# Pore radius from solvent desorption: the Kelvin equation with an adsorbed film

A porous low-permittivity film is filled with solvent vapour and then emptied by lowering the vapour pressure. Each pressure at which liquid leaves corresponds to a pore radius. For a cylindrical pore of radius $r$ whose wall keeps an adsorbed film of thickness $t$, the relation derived below is

$$
r = t + \frac{2\gamma V_m\cos\theta}{R T\,\ln(1/x)} .
$$

Here $x=p_v/p_0$ is the relative pressure, with $0<x<1$, $p_v$ is the vapour pressure around the sample and $p_0$ is the saturation pressure over a flat liquid surface. The liquid has surface tension $\gamma$ and molar volume $V_m$, $T$ is the temperature and $R$ the gas constant. The angle $\theta$ is defined in premise 4.

## Premises and conventions

1. **Pore.** The pore is a rigid, straight circular cylinder. It opens to the vapour at its mouth, so a meniscus is present there when emptying starts. Gravity is left out.
2. **Fluid.** The vapour is an ideal gas. The liquid is incompressible, so $V_m$ is constant, and $\gamma$ does not depend on curvature. Temperature is uniform and constant.
3. **Film.** At a given $x$, a layer of thickness $t<r$ stays on the wall. It counts as part of the wall both where the rest of the pore is full and where it is empty. What fills and empties is the core, a cylinder of radius
$$a = r-t .$$
4. **Surface energies.** Let $\sigma_{fv}$ be the energy per area of the film's inner surface when it faces vapour, and $\sigma_{fl}$ the energy when it faces liquid. The angle $\theta$, measured through the liquid, is defined by Young's equation,
$$\sigma_{fv}-\sigma_{fl}=\gamma\cos\theta,\qquad 0\le\theta<90^\circ .$$
If the film is the same liquid and its inner surface has the ordinary surface tension, then $\sigma_{fl}=0$ and $\sigma_{fv}=\gamma$, which gives $\theta=0$.

## Step 1: The pressure in the liquid

Liquid and vapour exchange molecules, so in equilibrium their chemical potentials are equal. Let $\mu_0$ be the common value at saturation, where both phases have the pressure $p_0$.

For the ideal vapour, $d\mu = (RT/p)\,dp$ at constant temperature. Integration from $p_0$ to $xp_0$ gives

$$
\mu_v=\mu_0+RT\ln x .
$$

For the incompressible liquid, $d\mu=V_m\,dp$, so at liquid pressure $p_l$

$$
\mu_l=\mu_0+V_m(p_l-p_0) .
$$

Setting $\mu_l=\mu_v$ yields

$$
p_l=p_0-\frac{RT}{V_m}\ln\frac1x .
$$

The vapour pressure is $p_v=xp_0$. The pressure difference across the meniscus is therefore

$$
\Delta p\equiv p_v-p_l=\frac{RT}{V_m}\ln\frac1x-(1-x)p_0 .
$$

The ratio of the second term to the first is

$$
\beta=\frac{V_mp_0}{RT}\,\frac{1-x}{\ln(1/x)} .
$$

For $0<x<1$ the inequality $\ln(1/x)>1-x$ holds, so

$$
0<\beta<\varepsilon,\qquad \varepsilon=\frac{V_mp_0}{RT} .
$$

The number $\varepsilon$ is the molar volume of the liquid divided by that of the saturated ideal vapour. With $\varepsilon<1$, the difference $\Delta p=(1-\beta)(RT/V_m)\ln(1/x)$ is positive: the liquid is at a lower pressure than the vapour.

## Step 2: The energy of a moving meniscus

The pore exchanges heat and molecules with its surroundings at fixed temperature and chemical potential. Its equilibrium is then governed by the grand potential $\Omega$, which decreases in a spontaneous change. A bulk phase of pressure $p$ and volume $V$ contributes $-pV$. A surface contributes its energy per area times its area.

Let the meniscus recede by $dz$ into the pore without changing shape. Three contributions have to be counted:

- A liquid volume $\pi a^2dz$ is replaced by vapour. This changes $\Omega$ by $(-p_v+p_l)\pi a^2dz=-\Delta p\,\pi a^2dz$.
- An area $2\pi a\,dz$ of the film's inner surface, formerly facing liquid, now faces vapour. This changes $\Omega$ by $(\sigma_{fv}-\sigma_{fl})2\pi a\,dz=2\pi a\gamma\cos\theta\,dz$.
- The meniscus keeps its area, so it contributes no change.

The sum is

$$
\frac{d\Omega}{dz}=2\pi a\gamma\cos\theta-\pi a^2\Delta p
=\pi a^2\left(\frac{2\gamma\cos\theta}{a}-\Delta p\right).
$$

The meniscus is in balance when this vanishes:

$$
\Delta p=\frac{2\gamma\cos\theta}{a} .
$$

The sign of $d\Omega/dz$ gives the direction of motion away from balance. If $a>2\gamma\cos\theta/\Delta p$, the derivative is negative, so the meniscus recedes and the core empties. If $a$ is smaller than this value, the derivative is positive and the core stays full. At a given $x$ and a common film thickness, the wider pores are thus empty and the narrower ones full.

## Step 3: The same balance from the meniscus shape

The result can be checked without using the grand potential. Without gravity, $\Delta p$ is the same at every point of the meniscus. The Young–Laplace equation then requires a constant mean curvature, which a spherical cap of radius $R_m$ provides:

$$
\Delta p=\frac{2}{R_m}\gamma .
$$

Let $\rho$ be the distance from the pore axis. The height of the cap above its lowest point is

$$
h(\rho)=R_m-\sqrt{R_m^2-\rho^2},\qquad
h'(\rho)=\frac{\rho}{\sqrt{R_m^2-\rho^2}} .
$$

At the core wall, $\rho=a$, the surface must make the angle $\theta$ with the axial direction, so $h'(a)=\cot\theta$. Squaring this condition gives

$$
\frac{a^2}{R_m^2-a^2}=\frac{\cos^2\theta}{\sin^2\theta}
\quad\Longrightarrow\quad
a^2=R_m^2\cos^2\theta ,
$$

and hence $R_m=a/\cos\theta$. For $\theta=0$ the slope at the wall is infinite, and the same formula gives the hemisphere $R_m=a$. Inserting $R_m$ into the Young–Laplace equation returns $\Delta p=2\gamma\cos\theta/a$, in agreement with Step 2.

## Step 4: From the core radius to the pore radius

Combining the balance with the pressure difference of Step 1 gives

$$
a=\frac{1}{1-\beta}\,\frac{2\gamma V_m\cos\theta}{RT\ln(1/x)} .
$$

Now add the premise $\varepsilon\ll1$. Since $\beta<\varepsilon$, the factor $1/(1-\beta)$ is replaced by 1. The relative amount by which this lowers the core radius is $\beta$ itself. With the abbreviation

$$
\lambda=\frac{2\gamma V_m\cos\theta}{RT},
$$

which is a length, the core radius becomes $a=\lambda/\ln(1/x)$. Premise 3 states that $r=t+a$, and therefore

$$
\boxed{\,r=t+\frac{\lambda}{\ln(1/x)}
=t+\frac{2\gamma V_m\cos\theta}{RT\ln(1/x)}\,}
$$

The film thickness is added to the Kelvin term because the meniscus spans the core and not the whole pore. Leaving the film out would underestimate the radius by $t$, which is the fraction $t/r$ of its value.

Solved for the pressure, the result reads

$$
x=\exp\left(-\frac{\lambda}{r-t}\right).
$$

Since $r-t<r$, a pore with a film empties at a lower relative pressure than a pore of the same radius and the same $\lambda$ without one. If $t$ depends on $x$, this is an implicit equation for $x$, whereas the boxed form still gives $r$ directly from a reading of $x$ and the value $t(x)$.

## Step 5: Reading a desorption curve

**One radius for each pressure.** Differentiating the boxed result gives

$$
\frac{dr}{dx}=\frac{dt}{dx}+\frac{\lambda}{x\,[\ln(1/x)]^2}
=\frac{dt}{dx}+\frac{a}{x\ln(1/x)} .
$$

The last term is positive. If the film does not thicken as the pressure falls, $dt/dx\ge0$, and $r$ increases strictly with $x$. Lowering the pressure then empties the pores in order of decreasing radius, and each $x$ belongs to one radius.

**Effect of reading errors.** To first order, errors $\delta x$ and $\delta t$ shift the radius by

$$
\delta r=\delta t+\frac{a}{x\ln(1/x)}\,\delta x .
$$

An error in the film thickness passes into the radius at full size.

**Pore volume.** Let the film have the same molar volume as the liquid, and let the outer surface of the sample hold no liquid. The pressure is lowered from $x_1$ to $x_2$, and the film thickness changes from $t_1$ to $t_2\le t_1$. Suppose that pores of radius $r_j$ and total length $\ell_j$ empty in this step. They held the volume $\pi r_j^2\ell_j$ before and keep only their film afterwards, so they release $\pi(r_j-t_2)^2\ell_j$. Pores $k$ that were already open release liquid because their film thins. The total released volume is

$$
\Delta V=\pi(r_j-t_2)^2\ell_j+\sum_k\pi\left[(r_k-t_2)^2-(r_k-t_1)^2\right]\ell_k .
$$

Solving for $\ell_j$ and multiplying by $\pi r_j^2$ gives the volume of the newly emptied pores:

$$
V_j=\left(\frac{r_j}{r_j-t_2}\right)^2
\left\{\Delta V-\sum_k\pi\left[(r_k-t_2)^2-(r_k-t_1)^2\right]\ell_k\right\}.
$$

The film thus enters porosimetry twice: it shifts the radius by $t$, and it changes the volume assigned to that radius.

## Step 6: Why the filling curve needs a different factor

The factor 2 in the Kelvin term rests on a meniscus that spans the core. Consider instead an open pore that carries only its film, with no such meniscus. Take $\theta=0$, and let any liquid added to the film have no further binding to the wall. If the film thickens uniformly until the vapour core has radius $b\le a$, the grand potential per length, relative to the full pore, is

$$
\omega(b)=2\pi b\gamma-\pi b^2\Delta p,\qquad
\frac{d\omega}{db}=2\pi(\gamma-b\,\Delta p).
$$

This function has its maximum at $b=\gamma/\Delta p$. If $a>\gamma/\Delta p$, thickening first raises $\omega$, so uniform filling faces a barrier. If $a<\gamma/\Delta p$, thickening lowers $\omega$ all the way to $b=0$, and the pore fills. The limit for barrier-free uniform filling is therefore

$$
a=\frac{\gamma}{\Delta p},
$$

half the core radius that empties at the same $\Delta p$. With $\varepsilon\ll1$ and the same $t$ at both events, the filling pressure $x_f$ and emptying pressure $x_e$ of one pore satisfy $\ln(1/x_e)=2\ln(1/x_f)$, or

$$
x_e=x_f^2 .
$$

Inserting $x_f$ into the emptying formula would double the core radius. The boxed result is accordingly applied to the desorption curve.

## Numerical illustration: isopropanol in a spin-on methylsilsesquioxane film

The spin-on film is modelled as a rigid solid with open cylindrical pores, and isopropanol as a liquid with these parameters:

| Quantity | Value | Status |
|---|---|---|
| Temperature $T$ | 298 K | given |
| Relative pressure at emptying $x$ | 0.5 | given |
| Surface tension $\gamma$ | 0.02 N/m | assumed |
| Molar volume $V_m$ | 80 cm³/mol | assumed |
| Saturation pressure $p_0$ | 6000 Pa | assumed |
| Film thickness $t$ at this $x$ | 0.5 nm | assumed |
| Angle $\theta$ | 0° | assumed |

**Vapour term.** The bound from Step 1 is $\varepsilon=$ 1.94 × 10⁻⁴, and the actual ratio is $\beta=$ 1.40 × 10⁻⁴. Replacing $1/(1-\beta)$ by 1 lowers the core radius by this relative amount.

**Core radius.** The characteristic length is $\lambda=$ 1.29 nm. With $\ln(1/x)=$ 0.693, the core radius is

$a=\lambda/\ln(1/x)=$ 1.86 nm.

**Pore radius.** Adding the film gives

$r=t+a=$ **2.36 nm**,

or a pore diameter of 4.73 nm. The film accounts for 21.2 % of the radius. Without a film, a pore of this radius and the same $\lambda$ would empty at $x=$ 0.579 instead of 0.5.

The pore radius $r$ is plotted against the relative pressure $x$ at emptying, with a film of constant thickness $t=$ 0.5 nm and without a film, at $T=$ 298 K and with the other parameters of the table held fixed. Both curves rise more and more steeply as $x$ increases, and the film shifts the radius by the same amount at every pressure, so it matters most, in relative terms, for the narrow pores. The vertical line marks the reading $x=$ 0.5.

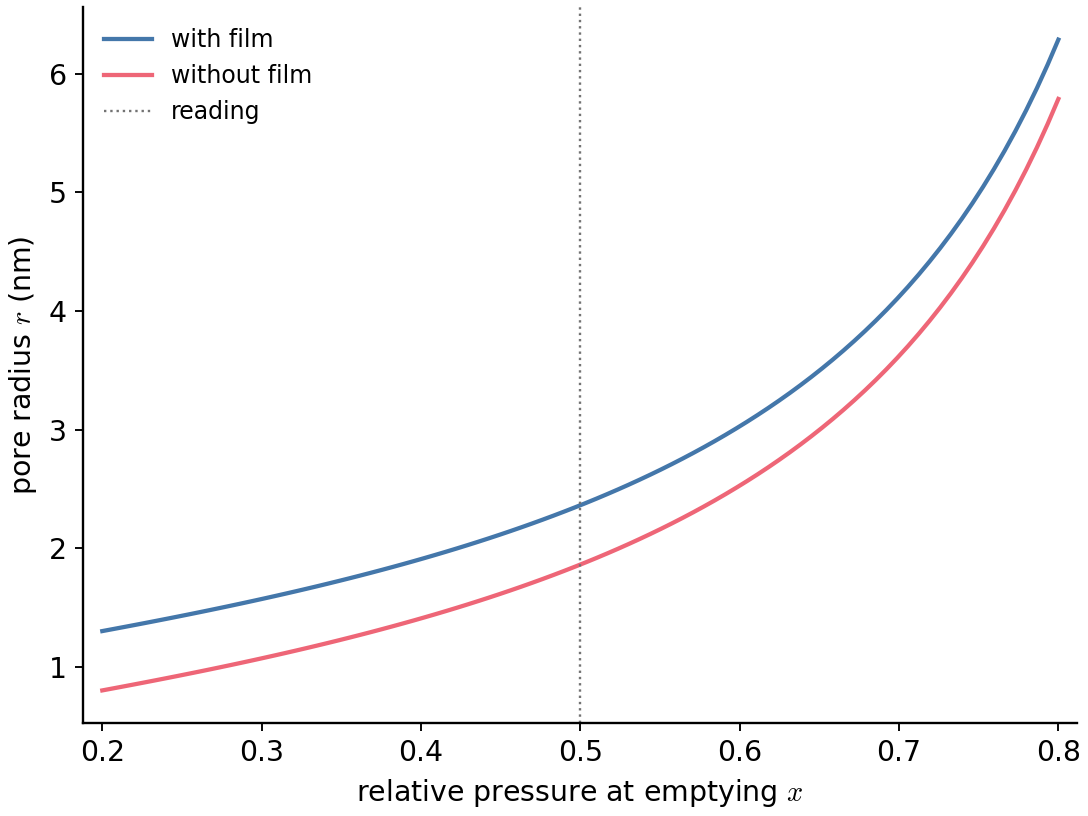

**Reading error.** A given error of 0.01 in $x$, at fixed $t$, shifts the radius by 0.0538 nm to first order.

**Volume factor.** For pores that empty at this reading, the factor $(r/(r-t))^2$ is 1.61. The core volume they release must be multiplied by this number to obtain their pore volume.

These values belong to the model with the assumed parameters. Within it, the reading $x=$ 0.5 on the desorption curve marks the emptying of pores with a radius of 2.36 nm.